## Mean first-passage curve of the largest crystalline cluster

A molecular dynamics run that starts from the disordered phase of a phase-change material supplies, at each instant, the number of atoms in the largest crystalline cluster of the simulation cell. Let $\tau(n)$ be the time at which this number first reaches $n$, averaged over independent runs. We show that, for a high parabolic barrier and a locally constant attachment rate,

$$
\tau(n)=\frac{1}{2JV}\Big\{1+\operatorname{erf}\big[\sqrt{\pi}\,Z\,(n-n^\ast)\big]\Big\}. \tag{1}
$$

Here $V$ is the volume of the cell, $J$ the steady nucleation rate per unit volume, $n^\ast$ the critical size and $Z$ the Zeldovich factor, which measures the curvature of the barrier. The error function is $\operatorname{erf}u=(2/\sqrt\pi)\int_0^u e^{-y^2}dy$, and $\operatorname{erfc}u=1-\operatorname{erf}u$.

### Premises

1. The volume $V$ and the temperature $T$ are fixed. A fixed rule assigns atoms to crystalline clusters, and the state of a cluster is its number of atoms $m$. The value $m=0$ means that the cluster has dissolved.
2. A cluster of size $m\ge1$ gains one atom at the rate $k_m^+$ and loses one at the rate $k_m^-$. These rates are positive and independent of time and of the cluster's past. Different clusters evolve independently: they neither merge nor deplete the parent phase.
3. Clusters of size 1 are born as a Poisson process with the constant rate $V\rho k_0^+$, where $\rho$ is the number density of atoms in the parent phase and $k_0^+$ is the birth rate per atom. At $t=0$ the cell contains no cluster.
4. The rates obey detailed balance with respect to the densities $c_m$ set by the work of formation $\Delta G_m$, with $\Delta G_0=0$:

$$
c_m=\rho\,e^{-\Delta G_m/k_BT},\qquad g_m\equiv c_mk_m^+=c_{m+1}k_{m+1}^- . \tag{2}
$$

5. The work $\Delta G_m$ rises to a single maximum at the integer $m^\ast$ and falls beyond it, fast enough for $\sum_m 1/g_m$ to converge.

Three further premises, on the height and shape of the barrier, are stated where they enter.

### The fate of one cluster

Fix a target size $n$, and call a cluster successful if it reaches $n$ before it dissolves. Let $q_m$ be the probability of success for a cluster of size $m$, so that $q_0=0$ and $q_n=1$. By premise 2, the next step from $m$ is upward with probability $k_m^+/(k_m^++k_m^-)$ and downward otherwise. Hence, for $1\le m\le n-1$,

$$
(k_m^++k_m^-)\,q_m=k_m^+q_{m+1}+k_m^-q_{m-1}.
$$

Multiply by $c_m$ and use $c_mk_m^-=g_{m-1}$ from Eq. (2). With the difference operator

$$
(Ly)_m=g_m(y_{m+1}-y_m)-g_{m-1}(y_m-y_{m-1}), \tag{3}
$$

the equation becomes $(Lq)_m=0$. It states that $g_m(q_{m+1}-q_m)$ has the same value for every $m$ from 0 to $n-1$. The increments of $q$ are therefore proportional to $1/g_m$, and they must add up to 1. This gives

$$
q_m=\frac{R_m}{R_n},\qquad 
R_m=\sum_{l=0}^{m-1}\frac1{g_l}=\sum_{l=0}^{m-1}\frac{e^{\Delta G_l/k_BT}}{\rho\,k_l^+}. \tag{4}
$$

Clusters are born at the rate $Vg_0$, and each succeeds with probability $q_1=1/(g_0R_n)$. Successful clusters are thus born at the rate

$$
\lambda_n=Vg_0q_1=\frac{V}{R_n}. \tag{5}
$$

We define the steady nucleation rate as the birth rate, per unit volume, of clusters that grow past every size. By Eq. (5) it is

$$
J=\frac1{R_\infty}, \tag{6}
$$

which is positive by premise 5.

### From one cluster to the largest cluster

Sizes change in steps of one atom. The largest cluster therefore first reaches $n$ at the moment when the first of all the successful clusters arrives there. A successful cluster arrives a random transit time $\xi$ after its birth, and we write $\theta_n=\langle\xi\rangle$ for the mean of this time.

The births form a Poisson process, and each cluster carries an outcome and a transit time that are independent of those of the others. By the marking theorem for Poisson processes, the number of clusters that have arrived by the time $t$ then has a Poisson distribution. Its mean is the birth rate of successful clusters, integrated with the probability that the transit is complete:

$$
\Lambda(t)=\lambda_n\int_0^t \operatorname{Prob}(\xi\le t-t')\,dt'=\lambda_n\big\langle (t-\xi)_+\big\rangle , \tag{7}
$$

where $(y)_+$ denotes the larger of $y$ and 0. The second form follows because, for a given $\xi$, the admissible birth times $t'$ fill an interval of length $(t-\xi)_+$.

The probability that no cluster has arrived is the Poisson probability of zero events, $S(t)=e^{-\Lambda(t)}$. The first-passage time has the probability density $-dS/dt$, and an integration by parts gives its mean:

$$
\tau(n)=\int_0^\infty e^{-\Lambda(t)}\,dt . \tag{8}
$$

Two inequalities enclose this integral. Since $\xi\ge0$, we have $\Lambda(t)\le\lambda_nt$. Since $(t-\xi)_+$ is a convex function of $\xi$, Jensen's inequality gives $\Lambda(t)\ge\lambda_n(t-\theta_n)_+$. Inserting the first in Eq. (8) yields the integral $1/\lambda_n$, and inserting the second yields $\theta_n+1/\lambda_n$. With Eq. (5),

$$
\frac{R_n}{V}\;\le\;\tau(n)\;\le\;\frac{R_n}{V}+\theta_n . \tag{9}
$$

The mean first-passage time is the mean wait for the birth of a successful cluster, plus a delay no longer than the mean transit time.

### The transit time

To find $\theta_n$, follow a cluster from size $m$, record the time it takes to reach $n$ if it succeeds, and record zero if it dissolves. Let $w_m$ be the mean of this record. Then $w_0=w_n=0$ and $\theta_n=w_1/q_1$.

The stay at size $m$ lasts $1/(k_m^++k_m^-)$ on average. Its length is independent of the later path, and it counts with probability $q_m$. Adding the contribution of the later path,

$$
w_m=\frac{q_m+k_m^+w_{m+1}+k_m^-w_{m-1}}{k_m^++k_m^-},
$$

which after multiplication by $c_m(k_m^++k_m^-)$ reads $(Lw)_m=-c_mq_m$.

Put $u_m=1-q_m$, so that $(Lu)_m=0$, $u_0=1$ and $u_n=0$. Writing out Eq. (3) gives the identity

$$
u_m(Lw)_m-w_m(Lu)_m=W_m-W_{m-1},\qquad W_m=g_m(u_mw_{m+1}-w_mu_{m+1}).
$$

Sum it from $m=1$ to $n-1$. The left side gives $-\sum_m c_mq_m(1-q_m)$. The right side telescopes to $W_{n-1}-W_0$, and the boundary values give $W_{n-1}=0$ and $W_0=g_0w_1$. Thus $g_0w_1=\sum_m c_mq_m(1-q_m)$. Dividing by $g_0q_1=1/R_n$ and using Eq. (4),

$$
\theta_n=\sum_{m=1}^{n-1}\frac{c_mR_m\,(R_n-R_m)}{R_n}. \tag{10}
$$

This sum has a bound that is free of the barrier height. By Eq. (2), $c_m/g_l\le1/k_l^+$ whenever $\Delta G_l\le\Delta G_m$. For $m\le m^\ast$, replace the factor $(R_n-R_m)/R_n$ by 1. Every $l$ in $R_m$ lies lower on the rising side of the barrier than $m$, so $c_mR_m\le\sum_{l=0}^{m-1}1/k_l^+$. For $m>m^\ast$, replace $R_m/R_n$ by 1. Every $l$ in $R_n-R_m$ lies at or beyond $m$ on the falling side, so $c_m(R_n-R_m)\le\sum_{l=m}^{n-1}1/k_l^+$. In the sum over $m$, a given $l$ then occurs at most $|l-m^\ast|$ times, and

$$
\theta_n\le\Theta_n\equiv\sum_{l=0}^{n-1}\frac{|l-m^\ast|}{k_l^+}. \tag{11}
$$

The bound $\Theta_n$ does not decrease with $n$, so its value at the largest target size serves for the whole curve. We now add a premise.

6. Up to the largest target size, $JV\Theta_n\ll1$.

Keeping the single term $l=m^\ast$ of $R_\infty$ shows that $J\le\rho k_{m^\ast}^+e^{-\Delta G_{m^\ast}/k_BT}$. At fixed cell volume, attachment rates and $m^\ast$, premise 6 therefore holds for a sufficiently high barrier. At a fixed barrier it limits the volume of the cell.

Under premise 6, Eqs. (6) and (9) give

$$
JV\,\tau(n)=\frac{R_n}{R_\infty}, \tag{12}
$$

with an error of at most $JV\Theta_n$. The curve rises to the plateau $1/(JV)$, and this error, like those below, is measured in units of the plateau. By Eq. (4), the right side of Eq. (12) is also the probability that a cluster of size $n$ never dissolves. At half the plateau height, a cluster is as likely to grow without bound as to vanish.

### The parabolic barrier

Let $\Delta G_m$ and $k_m^+$ be the values at integer $m$ of smooth functions $\Delta G(m)$ and $k^+(m)$. The critical size $n^\ast$ is the position of the maximum of $\Delta G(m)$. With primes for derivatives, define

$$
\Delta G^\ast=\Delta G(n^\ast),\qquad k^\ast=k^+(n^\ast),\qquad 
Z=\sqrt{\frac{-\Delta G''(n^\ast)}{2\pi k_BT}} . \tag{13}
$$

The last two premises are these.

7. The sum $R_\infty$ is dominated by a window of a few times $1/(\sqrt\pi Z)$ on either side of $n^\ast$. In this window the attachment rate is the constant $k^\ast$, and the barrier is the parabola $\Delta G(m)=\Delta G^\ast-\pi Z^2k_BT\,(m-n^\ast)^2$.
8. The window contains many integers and lies clear of the origin: $Z\ll1$ and $\operatorname{erfc}(\sqrt\pi Zn^\ast)\ll1$.

By premise 7 the terms of Eq. (4) are

$$
\frac1{g_l}=\frac{e^{\Delta G^\ast/k_BT}}{\rho Zk^\ast}\,f(l-n^\ast),\qquad f(x)=Z\,e^{-\pi Z^2x^2}. \tag{14}
$$

The Gaussian $f$ has unit area and the maximum value $Z$. To replace its sum by an integral, integrate by parts over one step:

$$
f(x)-\int_x^{x+1}f(y)\,dy=-\int_x^{x+1}(x+1-y)\,f'(y)\,dy .
$$

The weight $x+1-y$ lies between 0 and 1, and $f$ rises by at most $Z$ and then falls by at most $Z$. The sum over $l$ from 0 to $n-1$ therefore differs by at most $Z$ from the integral of $f$ between $-n^\ast$ and $n-n^\ast$. Moving the lower limit to $-\infty$ adds $\tfrac12\operatorname{erfc}(\sqrt\pi Zn^\ast)$. Premise 8 allows both differences to be dropped.

With $x=n-n^\ast$ and the substitution $v=\sqrt\pi Zy$, the remaining integral is

$$
\Phi(x)=\int_{-\infty}^{x}f(y)\,dy=\frac1{\sqrt\pi}\int_{-\infty}^{\sqrt\pi Zx}e^{-v^2}dv=\frac{1+\operatorname{erf}(\sqrt\pi Zx)}{2}. \tag{15}
$$

Hence $R_n=e^{\Delta G^\ast/k_BT}\,\Phi(n-n^\ast)/(\rho Zk^\ast)$. Since $\Phi\to1$ for large $n$, Eq. (6) gives

$$
J=\rho\,Z\,k^\ast\,e^{-\Delta G^\ast/k_BT}, \tag{16}
$$

and $R_n/R_\infty=\Phi(n-n^\ast)$. Inserting this ratio in Eq. (12) yields Eq. (1), under premises 1 to 8.

### Three parameters from one curve

Equation (1) and its derivative $d\tau/dn=f(n-n^\ast)/(JV)$ imply

$$
\tau(\infty)=\frac1{JV},\qquad \tau(n^\ast)=\frac{\tau(\infty)}2,\qquad 
\frac{1}{\tau(\infty)}\,\frac{d\tau}{dn}\bigg|_{n^\ast}=Z, \tag{17}
$$

where $\tau(\infty)$ denotes the plateau of Eq. (1). The plateau fixes $J$, the position of half height fixes $n^\ast$, and the relative slope there fixes $Z$. Since $V$ is known, one fit of Eq. (1) to data that cover the rise and the plateau determines all three, without prior knowledge of $\Delta G_m$ or $k_m^+$.

On the plateau, with the transit time dropped under premise 6, Eq. (7) gives $S(t)=e^{-JVt}$. The standard deviation of this exponential distribution equals its mean. An average over $M$ independent runs therefore determines the plateau with the relative standard error $1/\sqrt M$.

### First-order effect of asymmetry and discreteness

We now relax premise 7 by keeping the next term in the barrier and in the attachment rate. Define, with derivatives taken at $n^\ast$,

$$
a=\pi Z^2,\qquad b=\frac{\Delta G'''}{6k_BT},\qquad s=\frac{d\ln k^+}{dm}.
$$

The function $f(y)$ in Eq. (14) is then multiplied by $e^{by^3-sy}$. Inside the window $y$ is of order $a^{-1/2}$, so the expansion parameters are $b/a^{3/2}$ and $s/\sqrt a$, and to first order the factor is $1+by^3-sy$. The added part integrates to

$$
\int_{-\infty}^x (by^3-sy)\,f(y)\,dy=-f(x)\left[\frac{b}{2a^2}-\frac{s}{2a}+\frac{b\,x^2}{2a}\right],
$$

as differentiation with $f'=-2axf$ confirms.

The discreteness of $n$ enters at first order in $Z$. Each term of the sum equals the integral over the unit interval centred on it, up to relative corrections of order $Z^2$. A sum that ends at $l=n-1$ thus corresponds to an integral that ends at $n-\tfrac12$, which subtracts $f(x)/2$. Together,

$$
JV\,\tau(n)=\Phi(x)-f(x)\left[\delta+\frac{b\,x^2}{2a}\right],\qquad 
\delta=\frac12+\frac{b}{2a^2}-\frac{s}{2a}. \tag{18}
$$

The correction vanishes at large $x$ and has zero slope at $x=0$. The values of $J$ and $Z$ obtained from Eq. (17) are therefore unchanged to first order. Near $x=0$ the right side is $\tfrac12+Z(x-\delta)$, so the point of half height moves to $n^\ast+\delta$.

### Illustration: a model for a GeTe cell at 600 K

Consider a simulation of 4000 atoms of disordered GeTe at 600 K with a machine-learned potential. Under premises 1 to 5, the potential acts on $\tau(n)$ through $\Delta G_m$ and $k_m^+$. For these we take a model with a volume term, a surface term and an attachment rate that grows with the surface:

$$
\Delta G(m)=-m\,\Delta\mu+\gamma\,m^{2/3},\qquad k^+(m)=\nu\,(m+1)^{2/3}. \tag{19}
$$

We assume a driving force $\Delta\mu=$ 0.05 eV per atom, a surface coefficient $\gamma=$ 0.25 eV, a rate constant $\nu=$ 1 ps$^{-1}$ and a density $\rho=$ 35 nm$^{-3}$. The cell volume is then 114 nm$^3$. All the results below belong to this model and are not data for GeTe or for a particular potential.

Setting $\Delta G'=0$ gives

$$
n^\ast=\left(\frac{2\gamma}{3\Delta\mu}\right)^3,\qquad \Delta G^\ast=\tfrac12\,n^\ast\Delta\mu .
$$

With $B=\Delta G^\ast/k_BT$, the barrier becomes $\Delta G/k_BT=B\,[3(m/n^\ast)^{2/3}-2m/n^\ast]$. Its second and third derivatives at $n^\ast$ are $-2B/(3n^{\ast2})$ and $8B/(9n^{\ast3})$, so

$$
Z=\frac1{n^\ast}\sqrt{\frac{B}{3\pi}},\qquad b=\frac{4B}{27\,n^{\ast3}},\qquad s=\frac{2}{3(n^\ast+1)}. \tag{20}
$$

It follows that $b/a^{3/2}=4/(3\sqrt{3B})$, that $s/\sqrt a<2/\sqrt{3B}$, and that $\sqrt\pi Zn^\ast=\sqrt{B/3}$. In this model a high barrier thus makes both expansion parameters small and also keeps the window clear of the origin.

The assumed parameters give $n^\ast=$ 37.0, $\Delta G^\ast=$ 0.926 eV, $B=$ 17.9, $Z=$ 0.0372 and $k^\ast=$ 11.3 ps$^{-1}$. The lower-limit term $\tfrac12\operatorname{erfc}\sqrt{B/3}$ is 2.7 × 10⁻⁴. Equation (16) predicts a plateau of $1/(JV)=$ 35.6 ns.

We follow the curve up to $n=80$. With $m^\ast=$ 37, Eq. (11) gives $\Theta_{80}=$ 0.25 ns, which is less than 1% of the plateau, so premise 6 is met. By Eq. (9), the model's mean first-passage time exceeds $R_n/V$ by no more than this amount. The table compares $R_n/V$, summed term by term from Eqs. (4) and (19), with Eq. (1) evaluated from the predicted $J$, $Z$ and $n^\ast$.

| $n$ | $R_n/V$ (ns) | Eq. (1) (ns) |
|---|---|---|
| 20 | 1.3 | 2.0 |
| 30 | 9.0 | 9.1 |
| 35 | 15.4 | 15.1 |
| 40 | 21.9 | 21.7 |
| 45 | 27.4 | 27.4 |
| 50 | 31.3 | 31.5 |
| 60 | 34.8 | 35.0 |
| 80 | 35.8 | 35.6 |

At every listed size the two columns differ by less than 3% of the plateau. Doubling the largest target size raises the sum by a fraction 4.3 × 10⁻⁴, and we take its value at $n=80$ as the plateau.

The rise of $\tau(n)$ is steepest at the critical size $n^\ast=$ 37.0, where Eq. (1) reaches half of its plateau of 35.6 ns. The figure shows this equation for the cell of 4000 atoms at 600 K, drawn with the predicted $J$, $Z$ and $n^\ast$ and no fitted parameter, together with the tabulated sums $R_n/V$ as points. The points follow the curve through the rise and onto the plateau, and the largest gap is at the smallest listed size, where the sum lies below the error function.

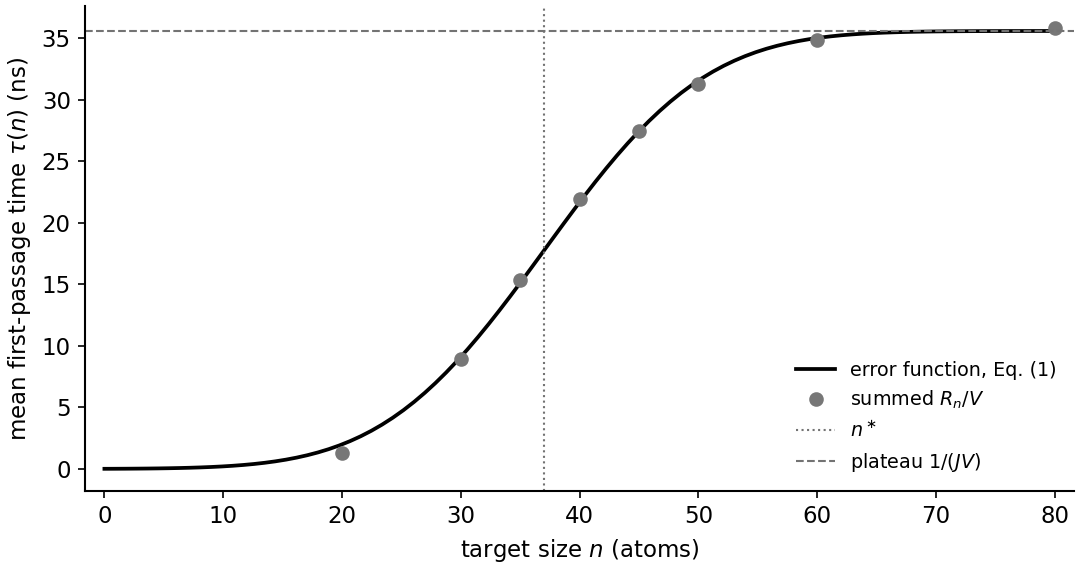

Now treat the summed curve as the outcome of the simulation and match Eq. (1) to it through Eq. (17). The curve crosses half the plateau between $n=$ 36 and the next integer. Linear interpolation over this step gives the position of half height, and the height of the step divided by the plateau gives $Z$.

| Quantity | Read from the curve | Predicted from the model's barrier |
|---|---|---|
| $J$ (m$^{-3}$ s$^{-1}$) | 2.44 × 10³² | 2.46 × 10³² |
| $Z$ | 0.0375 | 0.0372 |
| $n^\ast$ | 36.88 | 37.04 |

The curve returns $J$ and $Z$ to within 2% and the critical size to within one atom. Its point of half height is displaced from $n^\ast$ by -0.15 atoms, and Eq. (18) predicts $\delta=$ -0.14. For the barrier of Eq. (19), Eq. (20) can be inverted to $\Delta G^\ast=3\pi Z^2n^{\ast2}k_BT$. The values read from the curve then give a barrier of 0.932 eV, against the model's 0.926 eV.